# Which changes spoil the positive weights of a spin-polarised manganite model, and by how much?

## Question

I am simulating a model of a half-metallic manganite. It has one orbital per site, and each carrier's spin is locked to a classical core spin, so the carriers are spinless fermions. On a finite bipartite lattice with $n$ sites in each of the sublattices A and B,

$$H=\sum_{ij}h_{ij}\left(c_i^\dagger c_j-\tfrac12\delta_{ij}\right)+V\sum_{\langle ij\rangle}\left(n_i-\tfrac12\right)\left(n_j-\tfrac12\right).$$

Every bond joins A to B, with $h_{ij}=-t_{ij}$ on bonds and zero elsewhere. The core spins are coplanar, at angles $\phi_i$, and $t_{ij}=t_0\cos[(\phi_i-\phi_j)/2]$. The ensemble is grand canonical, at half filling by particle–hole symmetry.

My test system is a four-site ring with parallel core spins at $T$ = 300 K, with the assumed model values $t_0$ = 50 meV and $V$ = 150 meV. I sample the expansion in powers of $V$ and find no negative weights. What happens to the average sign if I

1. double $V$,
2. cant the core spins,
3. reverse the sign of $V$,
4. dope with a chemical potential,
5. add a staggered site energy?

Can the direction and size be predicted before calculating? For the first two I would also like the change in the mean expansion order.

## Answer

Changes 1, 2 and 5 leave the average sign at 1. On your ring, change 3 makes it fall exponentially with $1/T$ at low temperature, and change 4 lowers it in proportion to $|\mu|^3$ to leading order in $|\mu|/k_BT$. The numbers below belong to the model ring.

### The weights

Checking the four occupations of a bond gives

$$V\left(n_i-\tfrac12\right)\left(n_j-\tfrac12\right)=\frac V4\,e^{i\pi(n_i+n_j)}.$$

This vertex is the exponential of a fermion bilinear. Its single-particle matrix $D$ is diagonal, with $-1$ at $i$ and $j$ and $+1$ elsewhere.

Put $\beta=1/k_BT$. The Dyson expansion and the trace formula $\mathrm{Tr}\prod_l e^{c^\dagger a_lc}=\det(1+\prod_l e^{a_l})$ express $Z$ as a sum over orders $k$, bonds and times $0<\tau_1<\dots<\tau_k<\beta$ of the weights

$$w=\left(-\frac V4\right)^kW,\qquad W=e^{\beta\,\mathrm{tr}\,h/2}\det(1+M),\tag{1}$$

$$M=e^{-(\beta-\tau_k)h}D_k\cdots e^{-(\tau_2-\tau_1)h}D_1e^{-\tau_1h}.$$

The average sign is $\langle s\rangle=Z/Z_{\rm abs}$, where $Z_{\rm abs}$ is the same sum over $|w|$.

### Why they are non-negative

Let $\eta$ be diagonal, $+1$ on A and $-1$ on B. Suppose that the generator $a=-h$ is real and that

$$Q=\eta a+a^T\eta\succeq0,\tag{2}$$

meaning positive semidefinite. For $E=e^{\tau a}$ we have $\frac{d}{d\tau}(E^T\eta E)=E^TQE\succeq0$, and each vertex obeys $D^T\eta D=\eta$. Applying the factors one after another gives $M^T\eta M-\eta\succeq0$.

Your hopping matrix satisfies $\eta a\eta=-a^T$, so $Q=0$ and $M^T\eta M=\eta$. This equation defines the split orthogonal group $O(n,n)$.

Now divide $M$ into sublattice blocks and set

$$X=\begin{pmatrix}M_{AA}&M_{AB}\\0&1\end{pmatrix},\qquad Y=\begin{pmatrix}1&0\\M_{BA}&M_{BB}\end{pmatrix}.$$

Then $X+Y=1+M$ and $X^TX-Y^TY=M^T\eta M-\eta\succeq0$. If $Xv=0$, this inequality forces $Yv=0$, and the two together force $v=0$. So $X$ is invertible, $S=YX^{-1}$ has norm at most 1, and

$$\det(1+M)=\det M_{AA}\,\det(1+S).\tag{3}$$

The real eigenvalues of $S$ lie in $[-1,1]$ and the others come in conjugate pairs, so $\det(1+S)\ge0$.

In $O(n,n)$ the matrix $S$ is orthogonal, with $\det S=\det M_{BB}/\det M_{AA}$. If $\det S=-1$, then $\det(1+S)=\det S\,\det(1+S^T)$ must vanish. Labelling the four components of the group by the signs of $\det M_{AA}$ and $\det M_{BB}$, we get

$$\det(1+M)\ \begin{cases}\ge0&\text{on }O^{++},\\ \le0&\text{on }O^{--},\\ =0&\text{on }O^{+-}\text{ and }O^{-+}.\end{cases}$$

To find the sign of $\det M_{AA}$, shrink all time intervals continuously to zero. The determinant cannot vanish on the way, and $M$ ends as a product of $k$ vertices. Each flips one A site and one B site, so the sign is $(-1)^k$. For $Q=0$, even orders thus lie in $O^{++}$ and odd orders in $O^{--}$. For any real generator obeying (2), equation (3) gives

$$(-1)^k\,W\ge0.\tag{4}$$

For $V>0$ this sign cancels the one in $(-V/4)^k$, and $w\ge0$.

### The reference ring

With uniform hopping $t$, the levels are as follows.

- The empty and the full ring have energy $V$.
- One particle, or one hole, has the levels $-2t,0,0,2t$.
- With two particles, the two alternating states have interaction energy $-V$ and the other four have zero. Each alternating state couples with amplitude $2t$ to its own combination of those four. This gives two zero levels and the doublets $-V/2\pm R$, where $R=\sqrt{V^2/4+4t^2}$.

Hence

$$Z(V)=2e^{-\beta V}+6+4\cosh2\beta t+4e^{\beta V/2}\cosh\beta R.\tag{5}$$

Since $w\propto V^k$, the mean order is $\langle k\rangle=V\partial_V\ln Z$, which is $-\beta$ times the mean interaction energy:

$$\langle k\rangle=\frac{2\beta V}{Z}\left[e^{\beta V/2}\left(\cosh\beta R+\frac{V}{2R}\sinh\beta R\right)-e^{-\beta V}\right].\tag{6}$$

For an estimate, keep the lowest doublet. Its probability of alternating occupation is $P=\frac12(1+V/2R)$, so $\langle k\rangle\approx\beta VP$. At your parameters the estimate is 4.64, and (6) gives 4.54.

### 1. Double the repulsion

**Reasoning.** The matrix $M$ does not contain $V$. Each weight is multiplied by $2^k$, so $\langle s\rangle$ stays 1. Because the weights form a probability distribution, $V\partial_V\langle k\rangle$ is the variance of $k$, and the order must rise. In the estimate $\beta VP$ the prefactor doubles and $P$ grows too, so expect more than a doubling, to 10.6.

**Calculation.** Equation (6) gives 10.6, which is 2.34 times the reference value.

### 2. Cant the core spins

**Reasoning.** Any coplanar pattern, ordered or random, gives real hoppings between A and B. Then $Q=0$ still holds and $\langle s\rangle=1$.

Turn the two sublattices against each other by $2\pi/3$, so that $t=t_0/2$. Weaker hopping lowers $R$ and raises $P$ from 0.800 to 0.916. The order should rise, to about 5.32. It cannot exceed $\beta V$ = 5.80, because the interaction energy of the ring is at least $-V$.

**Calculation.** Equation (6) gives 5.22, an increase of 15 per cent.

### 3. Make the interaction attractive

**Reasoning.** Replace $V$ by $-V$, keeping $V>0$ as the magnitude. Inequality (4) survives, but the prefactor in (1) no longer cancels its sign. Odd orders turn negative, and the absolute weights are those of the repulsive model. On any of your bipartite lattices, therefore,

$$\langle s\rangle=\frac{Z(-V)}{Z(V)}.\tag{7}$$

At low temperature this ratio is set by the two ground states. On the ring with $V>2t$, the attractive ground states are the empty and the full ring, at energy $-V$. The repulsive ones are the doublet at $-V/2-R$. The degeneracies cancel, leaving

$$\langle s\rangle\simeq e^{-\beta(R-V/2)}\qquad(T\to0).$$

With parallel core spins $R-V/2$ = 50 meV, which predicts 0.145. Halving the temperature squares this estimate, to 0.0209.

**Calculation.** Equations (5) and (7) give 0.166 at 300 K and 0.0213 at 150 K.

The average sign of the attractive ring is plotted on a logarithmic scale against $\beta t_0$, for parallel core spins with $t_0$ = 50 meV and magnitude $V$ = 150 meV, and with these two temperatures marked. It starts at the repulsive value 1 at high temperature and, on cooling, approaches the ground-state estimate from above. That estimate is a straight line whose slope is set by $R-V/2$ = 50 meV.

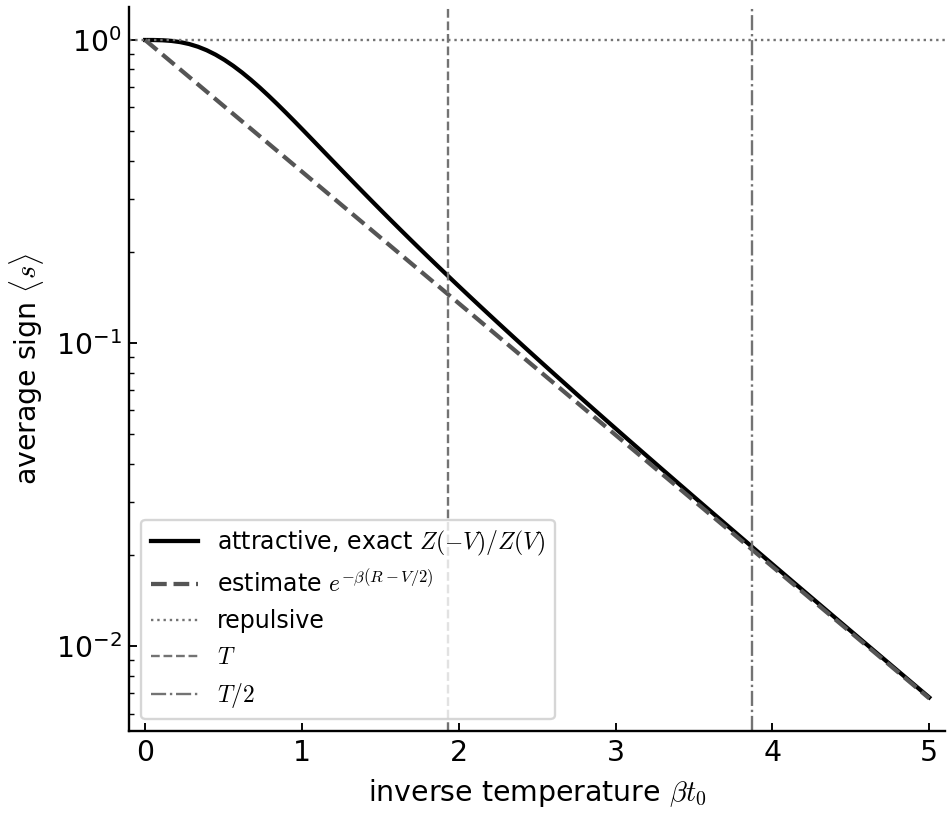

### 4. Dope the ring

**Reasoning.** A chemical potential replaces $h$ by $h-\mu$. Then $Q=2\mu\eta$ has eigenvalues of both signs, and (2) fails.

Let $M_0$ be the matrix at $\mu=0$, so that $M=e^{\beta\mu}M_0$. It has determinant 1, and the group condition pairs its eigenvalues as $\lambda$ and $1/\lambda$. This makes $W$ even in $\mu$, so electron and hole doping act alike.

Suppose that a weight touches zero quadratically as the vertex times vary. A downward shift of order $\mu^2$ then opens a negative window of depth $\mu^2$ and width $|\mu|$. Expect $1-\langle s\rangle\propto|\mu|^3$, with no threshold.

**Calculation.** Label the four sites by two binary digits, with neighbours differing in one digit. In terms of Pauli matrices, the hopping is $-t(\sigma_x\otimes1+1\otimes\sigma_x)$ and the four vertices are $\pm\sigma_z\otimes1$ and $\pm1\otimes\sigma_z$. So $M_0$ is an overall sign times a tensor product of two $2\times2$ factors.

Each $\sigma_z$ reverses $\sigma_x$. A factor with an even number of vertices is therefore $e^{x\sigma_x}$, where $x$ is $t$ times the alternating sum of the intervals between them. A factor with an odd number has eigenvalues $\pm1$. With $m=\beta|\mu|$, multiplying out the eigenvalues gives:

| Vertex numbers | $(-1)^kW$ |
|---|---|
| both even, overall sign $\pm$ | $4[\cosh m\pm\cosh(x_1+x_2)]\,[\cosh m\pm\cosh(x_1-x_2)]$ |
| one odd, the even one having $x$ | $2(\cosh2x-\cosh2m)$ |
| both odd | $4\sinh^2m$ |

Next we need the measure of each case. Put $b=\beta t$ and $g=V/2t$. Summed over its two bonds, a vertex in a given factor carries $V/2$. An odd factor thus has total measure $\sinh(\beta V/2)$, and a factor without vertices has $x=b$ and measure 1. Once any vertex is present, each overall sign takes half the measure.

With $2j$ vertices, let the intervals counted positively total $p$ and the others $q=\beta-p$. Then $x=t(p-q)$, and the time integrals give $p^jq^{j-1}dp/[j!(j-1)!]$. The weights are even in $x$, so we may symmetrise. Summing over $j$ gives, on $|x|\le b$, the density

$$\rho(x)=\sum_{j\ge1}\frac{b\,g^{2j}(b^2-x^2)^{j-1}}{4^j\,j!\,(j-1)!}.$$

For small $m$ there are three negative contributions. Each uses $\int_{-m}^m4(m^2-d^2)\,dd=16m^3/3$, where $d$ is the distance from the zero of the weight.

- **One odd factor.** The weight is $-4(m^2-x^2)$ for $|x|<m$, and either factor can be the odd one. In units of $16m^3/3$ this contributes $2\rho(0)\sinh(\beta V/2)$.
- **Both even, both with vertices.** For the lower sign, the weight is $-4(m^2-d^2)\sinh^2x$ near the two lines $x_1=\pm x_2$, with $x=x_1$. Two lines at half measure contribute $\int\rho^2\sinh^2x\,dx$.
- **Both even, one without vertices.** There are half windows at $x=\pm b$. Two choices of factor at half measure contribute $\rho(b)\sinh^2b$.

If $Z_-$ is the magnitude of the total negative weight, then $Z_{\rm abs}=Z+2Z_-$. To leading order in $m$, and to all orders in $V$,

$$1-\langle s\rangle\simeq C\,(\beta|\mu|)^3,$$

$$C=\frac{32}{3Z(V)}\left[2\rho(0)\sinh\frac{\beta V}{2}+\rho(b)\sinh^2b+\int_{-b}^{b}\rho^2\sinh^2x\,dx\right].\tag{8}$$

Your parameters give $C$ = 0.198. At $|\mu|$ = 5 meV the leading term of $1-\langle s\rangle$ is 0.0014, and doubling $\mu$ multiplies it by 8.

### 5. Add a staggered site energy

**Reasoning.** Replace $h$ by $h-\Delta\eta$, naming the sublattices so that $\Delta>0$. This also takes $M$ out of $O(n,n)$. However, $Q$ is now $2\Delta$ times the unit matrix, so (2) holds, and with it (4). The sign stays 1 for every $\Delta$, and a weight that was zero cannot move downward.

**Calculation.** Take two vertices on opposite bonds of the ring, in the limit of equal times. Their product is $-1$, so $\det(1+M)=\det(1-e^{-\beta h})$. This vanishes in the unperturbed ring, which has single-particle levels at zero.

A chemical potential shifts all four levels together, giving

$$W_\mu=4(\cosh\beta\mu-1)(\cosh\beta\mu-\cosh2\beta t).$$

The staggered term anticommutes with the hopping, so the levels become $\pm\Delta$ and $\pm\sqrt{4t^2+\Delta^2}$, giving

$$W_\Delta=4(\cosh\beta\Delta-1)\left(\cosh\beta\sqrt{4t^2+\Delta^2}-1\right).$$

To leading order these are $-4(\beta\mu)^2\sinh^2\beta t$ and $+4(\beta\Delta)^2\sinh^2\beta t$. For $\mu$ = 5 meV and $\Delta$ = 5 meV, the full expressions give $W_\mu$ = −1.72 and $W_\Delta$ = 1.73. The chemical potential moves the two zero levels the same way and, for $0<|\mu|<2t$, makes this weight negative, whereas the staggered energy splits them and makes it positive.